# Optimum thickness of a transparent electrode under the Haacke figure of merit

A uniform conducting film of thickness $t$ carries current in its plane and passes light along its normal. Its dc conductivity $\sigma$ and its absorption coefficient $\alpha$ are positive and do not depend on $t$. The sheet resistance $R_s$ is the resistance of a square of the film between two opposite edges. The transmittance $T$ is the fraction of the optical power just inside the front face that arrives at the back face. The Haacke figure of merit is

$$\Phi=\frac{T^{10}}{R_s},$$

and its unit is the siemens. The letter $e$ stands for the base of natural logarithms, and $\ln$ is the natural logarithm.

Six problems lead from these definitions to the best thickness of a model In$_2$O$_3$:Sn electrode. At each line marked **Predict**, cover the text below it and write down an answer before you read on.

## Problem 1. From the film to a function of thickness

A forward wave of vacuum wavelength $\lambda$ runs through the film, whose complex refractive index is $n+ik$ with $k>0$. With the time factor $e^{-i\omega\tau}$, where $\tau$ is time, its field varies with depth $z$ as $\exp[2\pi i(n+ik)z/\lambda]$.

(a) Express $R_s$ through $\sigma$ and $t$. (b) Express $\alpha$ through $k$ and $\lambda$. (c) Write $\Phi$ as a function of $t$, and find the thicknesses at which doubling the film raises $\Phi$.

### Solution

(a) A square of side $L$ has length $L$ along the current and cross-section $Lt$. Hence

$$R_s=\frac{L}{\sigma L t}=\frac{1}{\sigma t}.$$

The side cancels, so each square of the film has the same resistance, whatever its size.

(b) Within one medium the power carried by the forward wave is proportional to the squared modulus of its field. The real part $n$ contributes a phase of modulus one, and the imaginary part leaves

$$\left|e^{2\pi i(n+ik)z/\lambda}\right|^2=e^{-4\pi kz/\lambda}.$$

Comparison with $e^{-\alpha z}$ gives

$$\alpha=\frac{4\pi k}{\lambda},\qquad T=e^{-\alpha t}.$$

(c) Substitution of both laws into the definition gives

$$\Phi(t)=\sigma t\,e^{-10\alpha t}.$$

**Predict.** Doubling the thickness halves the sheet resistance. Does it also double $\Phi$?

It does not, because the light pays as well:

$$\frac{\Phi(2t)}{\Phi(t)}=2e^{-10\alpha t}.$$

This ratio is less than 2 for every $t>0$. It exceeds 1 when $t<\ln 2/(10\alpha)$ and falls below 1 when $t>\ln 2/(10\alpha)$. Doubling therefore helps a thin film and harms a thick one, which points to a maximum in between.

## Problem 2. The maximum, and what the exponent does

Replace the exponent 10 by a general number $p>0$, so that $\Phi_p=T^p/R_s$.

(a) Find the thickness that maximises $\Phi_p$ and show that no other thickness does as well. (b) Find the transmittance at this thickness. (c) Which exponent would place the optimum at a transmittance of 0.95?

### Solution

(a) The function is $\Phi_p(t)=\sigma t\,e^{-p\alpha t}$. The product rule gives

$$\frac{d\Phi_p}{dt}=\sigma e^{-p\alpha t}\,(1-p\alpha t).$$

The factor before the bracket is positive. The bracket is positive for $t<1/(p\alpha)$ and negative for $t>1/(p\alpha)$. So $\Phi_p$ rises up to this thickness and falls beyond it, and the single maximum over all $t>0$ lies at

$$t_*=\frac{1}{p\alpha}.$$

The conductivity multiplies the whole function and has no influence on the position of the maximum.

**Predict.** The thickness $t_*$ depends on the material through $\alpha$. Does the transmittance at $t_*$ depend on it too?

(b) Insert $t_*$ into the exponential law:

$$T_*=e^{-\alpha t_*}=e^{-1/p}.$$

The absorption coefficient has cancelled. A film that absorbs more strongly is made thinner in exact proportion, and the product $\alpha t_*$ stays at $1/p$. For the Haacke exponent $p=10$,

$$t_*=\frac{1}{10\alpha},\qquad T_*=e^{-1/10},$$

which is a transmittance of 0.905. With $p=1$ the optimum would sit at $T_*=1/e$, or 0.368. The exponent thus sets the transmittance at which the best film operates.

The balance behind this result can be read from logarithmic slopes. For the sheet conductance $1/R_s=\sigma t$ and for the optical factor $T^p$,

$$\frac{d\ln(\sigma t)}{d\ln t}=1,\qquad \frac{d\ln T^p}{d\ln t}=-p\alpha t.$$

At the optimum the two slopes cancel. To first order, a small relative increase of thickness then raises the conductance and lowers $T^p$ by the same relative amount.

(c) Taking the logarithm of $T_*=e^{-1/p}$ gives

$$p=\frac{1}{\ln(1/T_*)}.$$

A transmittance of 0.95 at the optimum requires $p$ = 19.5.

## Problem 3. The height of the maximum

Return to $p=10$.

(a) Find the sheet resistance $R_*$ and the figure of merit $\Phi_*$ at the optimum. (b) Show that $\Phi/\Phi_*$ depends on the single variable $x=t/t_*$.

### Solution

(a) With $t_*=1/(10\alpha)$ the sheet resistance is

$$R_*=\frac{1}{\sigma t_*}=\frac{10\alpha}{\sigma}.$$

Since $T_*^{10}=e^{-1}$, the figure of merit is

$$\Phi_*=\frac{1}{eR_*}=\frac{\sigma}{10e\,\alpha}.$$

**Predict.** Material 2 has twice the conductivity and twice the absorption coefficient of material 1. Each is deposited at its own best thickness. Which film has the higher figure of merit?

They tie. The ratio $\sigma/\alpha$ is the same for both, so $\Phi_*$ and $R_*$ are the same, and the transmittance is $e^{-1/10}$ in both cases. The difference lies in the thickness: material 2 reaches this performance with half as much film. At optimum thickness, materials are therefore ranked by $\sigma/\alpha$, while $\alpha$ alone fixes how thick the film must be.

(b) Put $t=x/(10\alpha)$ into $\Phi(t)$:

$$\Phi=\frac{\sigma}{10\alpha}\,x e^{-x}=\Phi_*\,x e^{1-x}.$$

With the name $g(x)=x e^{1-x}$ the result reads $\Phi/\Phi_*=g(x)$. The function $g$ contains no material parameter and satisfies $g(1)=1$. In the same variable,

$$R_s=\frac{R_*}{x},\qquad T=e^{-x/10}.$$

## Problem 4. Missing the optimum

A deposition run ends at a thickness different from $t_*$.

(a) Compare a film of half the optimum thickness with one of twice the optimum thickness. (b) Compare films that miss the optimum by equal amounts, $x=1-\delta$ and $x=1+\delta$ with $0<\delta<1$. (c) Find the range of $x$ in which $\Phi$ is at least 0.9 of its maximum.

### Solution

**Predict.** Is it safer to err on the thin side or on the thick side?

(a) The two values are

$$g\!\left(\tfrac12\right)=\frac{\sqrt e}{2},\qquad g(2)=\frac{2}{e},$$

or 0.824 and 0.736. Here the thin film does better. The same holds for any pair of equal factors $x=e^{-s}$ and $x=e^{s}$ with $s>0$. Since $\ln g(x)=\ln x+1-x$,

$$\ln g(e^{s})-\ln g(e^{-s})=2s-2\sinh s.$$

The right side vanishes at $s=0$ and has the derivative $2-2\cosh s$, which is negative for $s>0$. So the thicker film of each pair has the lower figure of merit.

**Predict.** Does the thin side also win when the errors are equal amounts instead of equal factors?

(b) Now the difference is

$$\ln g(1+\delta)-\ln g(1-\delta)=\ln\frac{1+\delta}{1-\delta}-2\delta.$$

It vanishes at $\delta=0$, and its derivative is

$$\frac{2}{1-\delta^2}-2=\frac{2\delta^2}{1-\delta^2}>0.$$

The difference is positive, so this time the thicker film wins. The verdict depends on how the error is measured. A process whose thickness scatters by equal factors favours the thin side, and one whose thickness scatters by equal amounts favours the thick side.

(c) The function $g$ rises from 0 to 1 on $0<x<1$ and falls towards 0 for $x>1$. The equation

$$x e^{1-x}=f$$

with $0<f<1$ therefore has one root on each side of $x=1$. For $f$ = 0.9 the roots are $x_1$ = 0.608 and $x_2$ = 1.53, and $\Phi\ge f\Phi_*$ holds between them. The transmittance $e^{-x/10}$ runs from 0.941 at the thin end to 0.858 at the thick end.

The curve climbs steeply to its maximum at $x=1$ and falls more gradually beyond it. Plotted is $\Phi/\Phi_*=x e^{1-x}$ against the relative thickness $x=t/t_*$ for the Haacke exponent 10, with the level $f$ = 0.9 and the roots $x_1$ and $x_2$ marked. The part of the curve above the level reaches further from $x=1$ on the thick side than on the thin side.

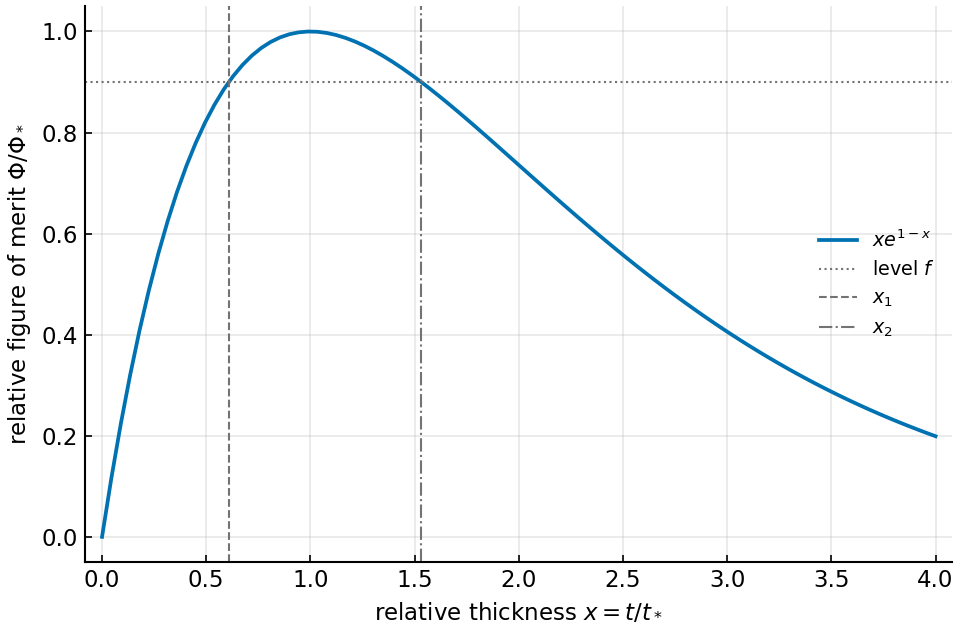

## Problem 5. Losses at the faces and a layer that does not conduct

Two premises are now widened. First, the faces of the film pass a fixed fraction $B$ of the power, with $0<B\le1$ independent of $t$, so that the total transmittance is $T_{\rm tot}=Be^{-\alpha t}$. Second, a part of the film of thickness $d$ absorbs with the same $\alpha$ but carries no current.

Find the optimum of $\Phi=T_{\rm tot}^{10}/R_s$ (a) for $d=0$ and (b) for $d>0$.

### Solution

**Predict.** Which of the two changes moves the optimum thickness?

(a) For $d=0$ the figure of merit is

$$\Phi=B^{10}\sigma t\,e^{-10\alpha t}.$$

The constant $B^{10}$ lowers the whole curve and leaves its maximum at $t_*=1/(10\alpha)$. The total transmittance there is $Be^{-1/10}$. The value $e^{-1/10}$ thus belongs to absorption inside the film, and the faces multiply it by $B$.

(b) For $d>0$ the current uses the thickness $u=t-d$, and

$$R_s=\frac{1}{\sigma(t-d)},\qquad t>d.$$

Writing $t=u+d$ separates the constant factors from the variable $u$:

$$\Phi=B^{10}e^{-10\alpha d}\;\sigma u\,e^{-10\alpha u}.$$

The last part is the function of Problem 1 with $u$ in place of $t$. Its maximum lies at $u=1/(10\alpha)$, and therefore

$$t_{\rm opt}=d+\frac{1}{10\alpha},\qquad T_{\rm tot}=B\,e^{-1/10-\alpha d}.$$

The second change moves the optimum. The conducting part keeps its thickness $t_*$, its sheet resistance remains $R_*$, and the idle part is added on top. The transmittance now contains $\alpha d$ and so depends on the material. The cancellation in Problem 2 rests on a sheet conductance proportional to the full thickness.

## Problem 6. A model In$_2$O$_3$:Sn display electrode

A display electrode is to be designed for a vacuum wavelength of 550 nm. It is treated as a model In$_2$O$_3$:Sn film with these assumed parameters: extinction coefficient $k$ = 0.01 at this wavelength, electron density $N$ = 10²¹ cm$^{-3}$ and electron mobility $\mu$ = 30 cm$^2$ V$^{-1}$ s$^{-1}$. With the elementary charge $q$, its conductivity is $\sigma=qN\mu$. The results are those of the model.

(a) Find the optimum thickness and the performance there for $B=1$ and $d=0$. (b) State what changes if $k$ is twice as large at the same $\sigma$. (c) Repeat the design with an assumed face factor $B$ = 0.9 and an assumed idle thickness $d$ = 10 nm. (d) With the film of part (c), the circuit accepts a sheet resistance of at most 10 Ω. Find the accepted film with the highest transmittance.

### Solution

(a) The conductivity is $\sigma$ = 4810 S/cm. The absorption coefficient is $\alpha=4\pi k/\lambda$ = 2280 cm$^{-1}$. The optimum thickness follows as

$$t_*=\frac{1}{10\alpha}=\frac{\lambda}{40\pi k},$$

which is 438 nm. The table compares this film with its half and its double.

| Film | $t$ (nm) | $R_s$ (Ω) | $T$ | $\Phi$ (S) |
|---|---|---|---|---|
| $x=1/2$ | 219 | 9.51 | 0.951 | 0.0638 |
| $x=1$ | 438 | 4.75 | 0.905 | 0.0774 |
| $x=2$ | 875 | 2.38 | 0.819 | 0.0569 |

The middle row has the largest $\Phi$, and its transmittance is $e^{-1/10}$.

**Predict.** Let $k$ be twice as large. Which entries of the middle row change, and by what factor?

(b) The absorption coefficient doubles. Hence $t_*$ halves, $R_*=10\alpha/\sigma$ doubles and $\Phi_*=\sigma/(10e\alpha)$ halves. The transmittance stays where it was. Reaching $e^{-1/10}$ at the optimum is therefore no sign of a good material. The quality shows in the sheet resistance that accompanies it.

(c) The thickness becomes $d+t_*$ = 448 nm. The sheet resistance stays at 4.75 Ω, and the total transmittance is

$$T_{\rm tot}=B\,e^{-1/10-\alpha d},$$

or 0.812. The figure of merit is 0.0264 S. Relative to part (a) it has been multiplied by $B^{10}e^{-10\alpha d}$, which equals 0.341. The tenth power turns a modest loss of light into a large loss of merit.

**Predict.** The film of part (c) meets the limit of 10 Ω. Is it the accepted film that passes the most light?

(d) The limit $R_s\le R_{\max}$ demands

$$t\ge d+\frac{1}{\sigma R_{\max}}.$$

Since $T_{\rm tot}=Be^{-\alpha t}$ falls with $t$, the thinnest accepted film passes the most light. Its thickness is 218 nm and its total transmittance is 0.856, which is higher than in part (c) by the factor 1.05.

Its place on the curve of Problem 3 follows from the conducting thickness:

$$x=\frac{t-d}{t_*}=\frac{R_*}{R_{\max}}.$$

This is 0.475, and the figure of merit is $x e^{1-x}$ = 0.803 of its maximum. The two designs answer different questions. The maximum of $\Phi$ trades light against conductance at the rate set by the exponent 10. A fixed resistance limit gives no credit for conductance beyond the limit, so the spare thickness is better given up for light.

For the Haacke criterion itself, with $B=1$ and $d=0$, the design rule is $t_*=1/(10\alpha)$ with $T_*=e^{-1/10}$. It rests on exponential attenuation and on values of $\sigma$ and $\alpha$ that do not depend on thickness.